Multiphonon decay of an adsorbate vibration: the error of omitting the reverse process

Model and conventions

An adsorbate stretch is treated as a harmonic oscillator of angular frequency Ω, with lowering operator b and quantum number v. It exchanges one quantum with a fixed set of p distinct harmonic bath modes, with lowering operators aᵢ and frequencies obeying ω₁ + … + ωₚ = Ω. The resonant coupling is

V = λ(b a₁†…aₚ† + b† a₁…aₚ).

Each bath mode stands for a narrow band, across which λ and the occupation are taken as constant. The transition rates are assumed small compared with the band widths, so that the golden rule applies. Frequencies and couplings do not depend on the temperature T. The bath modes are independent and stay in thermal equilibrium. With β = 1/(k_B T), the Bose occupations at the bath frequencies and at the stretch frequency are

nᵢ = 1/[exp(βħωᵢ) − 1],  N = 1/[exp(βħΩ) − 1].

The energy relaxation rate γ is the decay constant with which the mean excitation energy ħΩ⟨v⟩ approaches its stationary value.

The wrong attempt

The following argument is wrong, and its false equations carry the label W.

In the step v → v − 1 the stretch contributes a squared matrix element v, and a bath mode holding mᵢ quanta contributes mᵢ + 1. Thermal averaging replaces mᵢ by nᵢ, so the step has the rate v k↓, where

k↓ = γ₀ ∏(1 + nᵢ),  γ₀ = 2π|λ|²ρ/ħ.  (1)

Here ρ is the density of p-phonon states per unit energy at ħΩ. Each step removes one quantum, so the attempt writes

d⟨v⟩/dt = −k↓⟨v⟩  (W1)

and concludes that

γ_W(T)/γ₀ = ∏(1 + nᵢ).  (W2)

The symptom

Start the stretch in equilibrium with the bath, at ⟨v⟩ = N. It should stay there, but (W1) gives ⟨v⟩ = N exp(−k↓t). The stretch would cool to its ground state by passing heat to a warmer bath, against the second law of thermodynamics.

The case p = 1 gives a second warning. The Hamiltonian is then quadratic, and the Heisenberg equations are linear with coefficients that contain no temperature. A displacement of the stretch, and the energy stored in it, must decay at a rate independent of T. Yet (W2) gives γ₀(1 + n₁).

The faulty line

Equation (1) is correct for the downward step. The fault enters at (W1), which counts downward steps alone. The second term of V takes one quantum from each bath mode and raises the stretch, and this reverse process has a nonzero rate at any T > 0.

The mended derivation

In the step v → v + 1 the stretch contributes v + 1 and each bath mode contributes mᵢ. The averaged rate is (v + 1)k↑, where

k↑ = γ₀ ∏nᵢ.  (2)

The level populations Pᵥ therefore obey

dPᵥ/dt = k↓[(v + 1)Pᵥ₊₁ − vPᵥ] + k↑[vPᵥ₋₁ − (v + 1)Pᵥ].

Multiplying by v and summing gives

d⟨v⟩/dt = −k↓⟨v⟩ + k↑(⟨v⟩ + 1) = −(k↓ − k↑)⟨v⟩ + k↑.  (3)

The decay constant is γ = k↓ − k↑. All nᵢ vanish at T = 0, so γ(0) = γ₀ and

γ(T)/γ(0) = ∏(1 + nᵢ) − ∏nᵢ.  (4)

For p modes of equal frequency ω = Ω/p and occupation n,

γ(T)/γ(0) = (1 + n)ᵖ − nᵖ.  (5)

The minus sign rests on the harmonic ladder. A two-level system would obey dP₁/dt = −k↓P₁ + k↑(1 − P₁) and relax at k↓ + k↑.

Both symptoms are now gone. Since nᵢ/(1 + nᵢ) = exp(−βħωᵢ) and the frequencies add up to Ω,

k↑/k↓ = exp(−βħΩ).  (6)

The stationary value of (3) is thus k↑/(k↓ − k↑) = N. For p = 1, equation (5) gives a constant rate.

Size of the error for Ge–H on Ge(111)

Equation (6) fixes the ratio of the wrong rate to the correct one:

γ_W/γ = 1/[1 − exp(−βħΩ)] = 1 + N.  (7)

The relative excess is N, whichever modes accept the energy. For k_B T ≫ ħΩ the wrong rate grows as Tᵖ and the correct one as Tᵖ⁻¹.

Model the Ge–H stretch with an assumed wavenumber of 1970 cm⁻¹. As the upper edge of the lattice band, assume the transverse optical wavenumber of germanium, 300.9 cm⁻¹ (compiled value at 300 K, Ioffe Institute). Decay into lattice modes alone then needs at least seven quanta. Consider two assumed channels:

A: seven equal lattice modes at 281 cm⁻¹.

B: three Ge–H bending modes at an assumed 560 cm⁻¹ and one lattice mode at the remaining 290 cm⁻¹.

The model gives these rates in units of γ₀.

Channel; T (K); wrong (W2); correct (4); relative excess
A; 300; 8.17650; 8.17585; 7.89 × 10⁻⁵
A; 450; 38.6202; 38.5492; 0.00184
A; 600; 145.833; 144.538; 0.00896
B; 300; 1.64543; 1.64530; 7.89 × 10⁻⁵
B; 450; 2.86150; 2.85624; 0.00184
B; 600; 4.94641; 4.90249; 0.00896

By (7) the excess reaches a fraction ε at T = ħΩ/[k_B ln(1 + 1/ε)], which is 614 K for ε = 1 %. Below this temperature a check of the rate to that accuracy cannot expose the slip in the model. The equilibrium test exposes it at any T > 0, because (W1) loses the entire stationary population N.

The wrong rate (W2) is compared with the correct rate (4) through the relative excess γ_W/γ − 1, plotted against T for channels A and B at the fixed stretch wavenumber of 1970 cm⁻¹. Although the two channels have very different rates, both give the same curve, the occupation N, as (7) requires. The excess rises from 0.0079 % at 300 K and crosses the line ε = 1 % at 614 K.

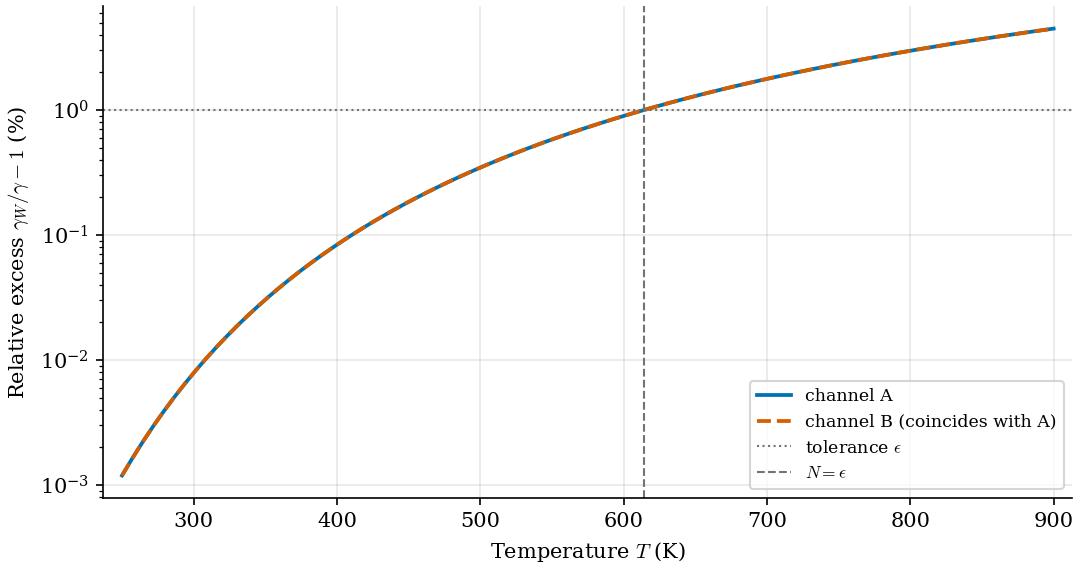

